# Minimum punch-through stopper doping under a fin

Consider an n-channel fin transistor whose source and drain reach below the part of the fin that the gate encloses. At that depth they face each other across a p-type layer, the punch-through stopper. Each of the two junctions depletes part of this layer of holes. **Punch-through** is defined here as the state in which no neutral stopper material is left between source and drain. We derive the acceptor density that must be exceeded to avoid this state, and we find what happens to the electron barrier when it is not exceeded. At each **Predict** prompt, write down an answer before reading on.

## Premises and conventions

The elementary charge $q$ is positive, $k_B$ is Boltzmann's constant and $T$ is the temperature. The electrostatic potential is $\psi$, the field is $\mathcal{E}=-d\psi/dx$, and an electron has potential energy $-q\psi$.

1. **Geometry.** The coordinate $x$ runs along the fin, below the gate, from the source junction at $x=0$ to the drain junction at $x=L$. The problem is one-dimensional: the gate and the isolation oxide beside the fin put no field into this region.
2. **Stopper.** The acceptors are fully ionised and form a uniform, continuous density $N$. There is no other fixed charge. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and the band gap $E_g$ are constants throughout the structure.
3. **Source and drain.** The junctions are abrupt and the n-type regions are heavily doped. In the model this means that each region is an equipotential, carries its countercharge as a sheet in the junction plane, and has its Fermi level an energy $\xi$ above its conduction-band edge.
4. **Bias.** The source and the body contact are grounded, and the drain is held at $V_d\ge 0$. The holes of the stopper are in equilibrium with the body contact, so their Fermi level equals that of the source.
5. **Statistics.** The holes obey Boltzmann statistics with an effective valence-band density of states $N_v$. We consider dopings $N<N_v$ for which the built-in voltage $V_{bi}$, found in Step 1, exceeds $k_BT/q$.
6. **Depletion approximation.** The charge of electrons in the stopper is omitted. The zero of $\psi$ is the potential at which the holes neutralise the acceptors, so the Boltzmann hole density is $N\exp(-q\psi/k_BT)$. We replace this law by a sharp rule: where $\psi>0$ there are no holes, neutral material has $\psi=0$, and the holes prevent $\psi$ from falling below zero.

We say that neutral material survives when $\psi=0$ on an interval of nonzero length. The interior of the stopper contains no sheet charge, so Gauss's law makes both $\psi$ and $d\psi/dx$ continuous there.

## Step 1. The potentials at the two junctions

> **Predict.** The source and the body are both grounded. Is the electrostatic potential at the source junction therefore zero?

It is not: grounding makes the Fermi levels equal, and the band edges lie differently relative to the Fermi level in n-type and p-type material. Take the common Fermi level as the zero of energy. In neutral stopper material the hole density equals $N$, so the valence-band edge $E_v^{p}$ obeys

$$N=N_v\exp\!\left(\frac{E_v^{p}}{k_BT}\right),\qquad E_v^{p}=-k_BT\ln\frac{N_v}{N}.$$

The conduction-band edge of neutral material lies one band gap higher, at $E_c^{p}=E_v^{p}+E_g$. At any other point it is shifted by the potential energy of an electron:

$$E_c(x)=E_c^{p}-q\psi(x).$$

In the source, premise 3 puts the conduction-band edge at $-\xi$. Setting $E_c(0)=-\xi$ gives the potential of the source, which is the built-in voltage:

$$V_{bi}=\frac{E_g+\xi}{q}-\frac{k_BT}{q}\ln\frac{N_v}{N}.\tag{1}$$

The drain bias lowers the Fermi level of the drain, and with it the band edge, by $qV_d$. Hence $E_c(L)=-\xi-qV_d$. We name the two boundary values $U_s$ and $U_d$:

$$\psi(0)=U_s=V_{bi},\qquad \psi(L)=U_d=V_{bi}+V_d.\tag{2}$$

Both are positive, so by premise 6 the stopper is depleted next to each junction.

## Step 2. Where neutral material can lie

In depleted material the charge density is that of the bare acceptors, $\rho=-qN$. Poisson's equation, $d^2\psi/dx^2=-\rho/\varepsilon$, becomes

$$\frac{d^2\psi}{dx^2}=\frac{qN}{\varepsilon}.\tag{3}$$

> **Predict.** Could the neutral material break into two pieces with a depleted stretch between them?

It cannot. In neutral material $\psi$ is constant, so by continuity the slope $d\psi/dx$ would vanish at both ends of the enclosed stretch. Equation (3) makes the slope increase strictly across that stretch, so it cannot have the same value at both ends.

Any surviving neutral material therefore forms a single interval. It is bounded by a depleted layer of width $W_s$ at the source and a depleted layer of width $W_d$ at the drain. At each edge of the neutral interval, both the potential and its slope are zero.

## Step 3. The two depletion widths

> **Predict.** If the voltage across a depleted layer is multiplied by four, by what factor does its width grow?

Start at the edge $x=W_s$, where the slope vanishes, and integrate (3) once:

$$\frac{d\psi}{dx}=\int_{W_s}^{x}\frac{qN}{\varepsilon}\,dx'=-\frac{qN}{\varepsilon}\,(W_s-x).$$

Integrate again from the same edge, where the potential vanishes:

$$\psi(x)=\frac{qN}{2\varepsilon}\,(W_s-x)^2,\qquad 0\le x\le W_s.\tag{4}$$

On the drain side the edge is at $x=L-W_d$. The same two integrations, started there, give

$$\psi(x)=\frac{qN}{2\varepsilon}\,(x-L+W_d)^2,\qquad L-W_d\le x\le L.\tag{5}$$

The boundary values (2) now fix the widths. Putting $x=0$ in (4) gives $U_s=qNW_s^2/2\varepsilon$, and putting $x=L$ in (5) gives $U_d=qNW_d^2/2\varepsilon$. Thus

$$W_s=\sqrt{\frac{2\varepsilon V_{bi}}{qN}},\qquad W_d=\sqrt{\frac{2\varepsilon\,(V_{bi}+V_d)}{qN}}.\tag{6}$$

Four times the voltage doubles the width. The drain bias appears in $W_d$ and is absent from $W_s$. An electron at the conduction-band edge of the source must gain the energy $q[\psi(0)-0]=qV_{bi}$ to enter the neutral interval. As long as that interval survives, this barrier is independent of $V_d$.

## Step 4. The condition for neutral material

> **Predict.** The two layers must fit into the length $L$. Does the required doping involve the sum of the two voltages, $U_s+U_d$, or some other combination?

The neutral interval has the length

$$L_n=L-W_s-W_d.$$

If neutral material survives, then $L_n>0$. Conversely, if the widths (6) give $L_n>0$, then (4), (5) and $\psi=0$ between them form a potential that satisfies every premise. The condition is therefore $W_s+W_d<L$. Insert (6) and take out the common factor:

$$\sqrt{\frac{2\varepsilon}{qN}}\left(\sqrt{V_{bi}}+\sqrt{V_{bi}+V_d}\right)<L.$$

Both sides are positive, so squaring preserves the inequality. Multiplying the squared form by $N/L^2$ gives the result:

$$\boxed{\,N>\frac{2\varepsilon}{qL^2}\left[\sqrt{V_{bi}}+\sqrt{V_{bi}+V_d}\right]^2\,}\tag{7}$$

It is the widths that add, and so the square roots of the voltages add. The squared bracket equals $U_s+U_d+2\sqrt{U_sU_d}$, which exceeds the plain sum of the voltages by the cross term. At $V_d=0$ the condition reduces to $N>8\varepsilon V_{bi}/(qL^2)$: the built-in voltages demand a minimum doping even without a drain bias.

For the following steps, define the voltage

$$V_0=\frac{qNL^2}{2\varepsilon}.\tag{8}$$

The widths (6) are then $W_s=L\sqrt{U_s/V_0}$ and $W_d=L\sqrt{U_d/V_0}$, and (7) reads

$$\sqrt{V_0}>\sqrt{U_s}+\sqrt{U_d}.\tag{9}$$

At the threshold, where (9) turns into an equality, the two layers touch and divide the length as

$$\frac{W_s}{L}=\frac{\sqrt{U_s}}{\sqrt{U_s}+\sqrt{U_d}},\qquad \frac{W_d}{L}=\frac{\sqrt{U_d}}{\sqrt{U_s}+\sqrt{U_d}}.\tag{10}$$

We can also hold the doping fixed and ask for the drain voltage $V_{pt}$ at which the layers touch. The equality in (9) gives $\sqrt{V_{bi}+V_{pt}}=\sqrt{V_0}-\sqrt{V_{bi}}$. Squaring and subtracting $V_{bi}$ yields the punch-through voltage

$$V_{pt}=V_0-2\sqrt{V_0V_{bi}}.\tag{11}$$

It is positive for $V_0>4V_{bi}$. For $V_0\le 4V_{bi}$, condition (9) fails at every $V_d\ge0$.

## Step 5. The other side of the threshold

> **Predict.** When the last neutral material disappears, does the barrier between source and drain vanish at once, or does it begin to fall continuously from $qV_{bi}$?

Suppose that the whole stopper is depleted. Equation (3) then holds from $0$ to $L$, and its solution with the boundary values (2) is

$$\psi(x)=V_{bi}-(V_0-V_d)\,\frac{x}{L}+V_0\,\frac{x^2}{L^2}.\tag{12}$$

To verify it, note that the second derivative is $2V_0/L^2=qN/\varepsilon$ and that the end values are $V_{bi}$ and $V_{bi}+V_d$. There are two cases.

If $V_0\le V_d$, the slope of (12) is nowhere negative. The potential rises all the way from source to drain, so an electron meets no barrier. The potential is positive everywhere, as full depletion requires, and (9) is violated because $V_0\le V_d<U_d$.

If $V_0>V_d$, the slope vanishes inside the stopper, at

$$x_m=\frac{L}{2}\left(1-\frac{V_d}{V_0}\right).\tag{13}$$

This minimum of $\psi$ is the maximum of the electron energy. Inserting (13) into (12) gives the barrier $q\Phi$ seen from the source, with

$$\Phi=\psi(0)-\psi(x_m)=\frac{(V_0-V_d)^2}{2V_0}-\frac{(V_0-V_d)^2}{4V_0}=\frac{(V_0-V_d)^2}{4V_0}.\tag{14}$$

Premise 6 admits this solution when its minimum is not negative, that is, when $\Phi\le V_{bi}$. Taking the square root of this inequality gives $V_0-V_d\le2\sqrt{V_0V_{bi}}$. Completing the square in $\sqrt{V_0}$ turns it into

$$\left(\sqrt{V_0}-\sqrt{V_{bi}}\right)^2\le V_{bi}+V_d.$$

Hence $\sqrt{V_0}$ must lie between $\sqrt{U_s}-\sqrt{U_d}$ and $\sqrt{U_s}+\sqrt{U_d}$. The lower limit is not positive and imposes nothing. What remains is

$$\sqrt{V_0}\le\sqrt{U_s}+\sqrt{U_d},$$

the complement of (9). For each doping and bias, one and only one of the two solutions is therefore admissible: neutral material survives if (7) holds, and the stopper is fully depleted if it does not.

At the threshold the inequalities of this step become equalities, so $\Phi=V_{bi}$ and the barrier is continuous. Its response to the drain changes there. Differentiating (14) at fixed doping gives

$$\frac{\partial\Phi}{\partial V_d}=-\frac{V_0-V_d}{2V_0}=-\frac{x_m}{L}.\tag{15}$$

With neutral material present, this derivative is zero by Step 3. In punch-through it is negative, and the barrier falls continuously until it vanishes at $V_d=V_0$. Condition (7) thus marks the dopings at which the drain has no control over the source barrier.

## Step 6. Solving for the doping

> **Predict.** By (1), the built-in voltage rises with $N$, so the doping stands on both sides of (7). Could raising the doping ever turn a satisfied condition into a violated one?

Call the right side of (7), with (1) inserted, $G(N)$. We need its logarithmic slope. Both $U_s$ and $U_d$ change one for one with $V_{bi}$, so

$$\frac{\partial}{\partial V_{bi}}\left(\sqrt{U_s}+\sqrt{U_d}\right)=\frac{1}{2\sqrt{U_s}}+\frac{1}{2\sqrt{U_d}}=\frac{\sqrt{U_s}+\sqrt{U_d}}{2\sqrt{U_sU_d}}.$$

Since $G$ is proportional to the square of this sum, $\partial\ln G/\partial V_{bi}=1/\sqrt{U_sU_d}$. Equation (1) gives $dV_{bi}/d\ln N=k_BT/q$. By the chain rule,

$$\lambda\equiv\frac{d\ln G}{d\ln N}=\frac{k_BT}{q\sqrt{V_{bi}\,(V_{bi}+V_d)}}.\tag{16}$$

Premises 4 and 5 give $V_d\ge0$ and $V_{bi}>k_BT/q$, so $0<\lambda<1$. The function $\ln(N/G)$ has the slope $1-\lambda>0$ with respect to $\ln N$ and increases strictly. A satisfied condition therefore stays satisfied as the doping is raised within the range of premise 5.

If one doping in this range violates (7) and another satisfies it, continuity places a single root $N_{\min}$ between them:

$$N_{\min}=G(N_{\min}).\tag{17}$$

Condition (7) is then equivalent to $N>N_{\min}$.

To find the root, start from any $N_0$ that satisfies (7) and form the sequence $N_{k+1}=G(N_k)$. If $N_k>N_{\min}$, then $G(N_k)<N_k$ by (7), and $G(N_k)>G(N_{\min})=N_{\min}$ because $G$ increases. The sequence decreases and is bounded below, so it converges. Its limit satisfies (17) and is therefore $N_{\min}$.

> **Predict.** Does $N_{\min}$ grow as $1/L^2$ when the separation shrinks, or faster, or more slowly?

Take the logarithmic differential of (17), allowing $L$ and $N_v$ to change. By (1), the built-in voltage depends on the two densities through their ratio $N/N_v$, so

$$d\ln N_{\min}=-2\,d\ln L+\lambda\,(d\ln N_{\min}-d\ln N_v).$$

Collecting the terms in $d\ln N_{\min}$ gives

$$\frac{\partial\ln N_{\min}}{\partial\ln L}=-\frac{2}{1-\lambda},\qquad \frac{\partial\ln N_{\min}}{\partial\ln N_v}=-\frac{\lambda}{1-\lambda},\tag{18}$$

with $\lambda$ evaluated at the root. The growth is faster than $1/L^2$, because the higher doping also raises the built-in voltage.

## Step 7. The field that comes with the doping

> **Predict.** At fixed drain voltage, does more stopper doping raise or lower the field at the drain junction?

With neutral material present, the slope of (5) at $x=L$ gives the magnitude of this field:

$$|\mathcal{E}_d|=\frac{qNW_d}{\varepsilon}=\frac{2U_d}{W_d}=\sqrt{\frac{2qNU_d}{\varepsilon}}.\tag{19}$$

Both $N$ and $U_d$ rise with the doping, so the field rises. Its value at the threshold is therefore a lower bound for every stopper that satisfies (7). Inserting $W_d$ from (10) gives

$$|\mathcal{E}_d|>\frac{2}{L}\left(U_d+\sqrt{U_sU_d}\right),\tag{20}$$

with $U_s$ and $U_d$ evaluated at $N_{\min}$. In the fully depleted state, the slope of (12) at $x=L$ gives instead $|\mathcal{E}_d|=(V_0+V_d)/L$. At the threshold $V_0=U_s+U_d+2\sqrt{U_sU_d}$ and $V_d=U_d-U_s$, so this expression meets the bound in (20).

Results (7) to (20) hold under premises 1 to 6: a one-dimensional, uniformly doped stopper between abrupt equipotential contacts, with the body at source potential, Boltzmann holes and the depletion approximation.

## Numerical illustration: a silicon input-output fin

Take a separation $L$ of 100 nm, a drain voltage $V_d$ of 1.8 V and a temperature of 300 K. The compiled values for silicon at this temperature are a band gap of 1.12 eV (listed by Wing, 2021) and a static dielectric constant of 11.7 (Ioffe Institute). Two parameters of the model are assumed: $N_v$ is 2 × 10¹⁹ cm⁻³ and $\xi$ is 0.05 eV. The numbers below rest on these assumptions and are those of the model.

The prefactor $2\varepsilon/(qL^2)$ in (7) is 1.29 × 10¹⁷ cm⁻³ V⁻¹, and $k_BT/q$ is 25.9 mV.

First try a doping of 7 × 10¹⁷ cm⁻³. Equation (1) gives a built-in voltage of 1.08 V, and (6) gives a drain layer of 73.0 nm.

> **Predict.** This drain layer is shorter than the separation. Does neutral material survive?

It does not. The source layer would need another 44.7 nm, for a total of 118 nm, which exceeds $L$. At a second trial doping of 1.5 × 10¹⁸ cm⁻³ the two widths total 80.9 nm, and they fit. The root lies between the two trial values, and the second can start the iteration of Step 6:

| $k$ | $N_k$ (cm⁻³) | $V_{bi}$ from (1) (V) | $G(N_k)$ (cm⁻³) |
|---|---|---|---|
| 0 | 1.500 × 10¹⁸ | 1.103 | 9.809 × 10¹⁷ |
| 1 | 9.809 × 10¹⁷ | 1.092 | 9.748 × 10¹⁷ |
| 2 | 9.748 × 10¹⁷ | 1.092 | 9.748 × 10¹⁷ |

The root of (17) is 9.75 × 10¹⁷ cm⁻³, with a built-in voltage of 1.09 V. At this doping the source layer takes 38.1 nm and the drain layer takes 61.9 nm. The slope $\lambda$ is 0.0145. By (18), the logarithmic sensitivity of $N_{\min}$ is −2.03 to the separation and −0.0148 to the assumed $N_v$.

The three dopings compare as follows. The punch-through voltage comes from (11), the barrier from (14) or Step 3, and the field from Step 7.

| Quantity | Lower trial | Threshold | Higher trial |
|---|---|---|---|
| $N$ (cm⁻³) | 7 × 10¹⁷ | 9.75 × 10¹⁷ | 1.5 × 10¹⁸ |
| $V_0$ (V) | 5.41 | 7.54 | 11.6 |
| $V_{pt}$ (V) | 0.570 | 1.80 | 4.45 |
| Neutral length (nm) | none | 0 | 19.1 |
| Source barrier (eV) | 0.603 | 1.09 | 1.10 |
| Drain field (MV/cm) | 0.721 | 0.934 | 1.16 |

At the lower trial doping the barrier has fallen by 0.480 eV from its built-in value, and by (15) the slope $\partial\Phi/\partial V_d$ is −0.334. To keep neutral stopper material across 100 nm at 1.8 V, the model fin needs an acceptor density above **9.75 × 10¹⁷ cm⁻³**, and its drain junction then carries a field above 0.934 MV/cm.

The plot below shows the source barrier against the drain voltage for the three dopings of the table, each held fixed, with $L$ at 100 nm and $T$ at 300 K. Each barrier stays at $qV_{bi}$ while neutral material survives, then falls continuously according to (14) and vanishes at $V_d=V_0$. The fall begins at the punch-through voltage, which is 0.570 V for the lower trial doping, 1.80 V for the threshold doping and 4.45 V for the higher trial doping.

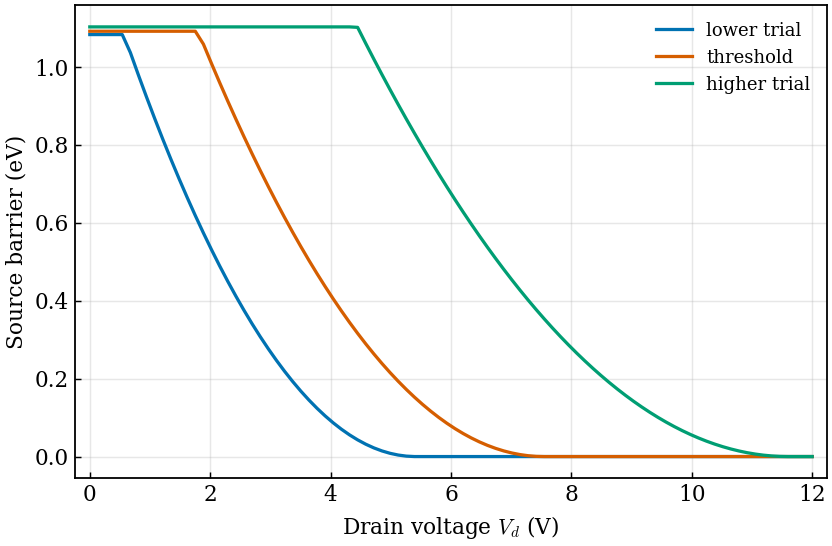

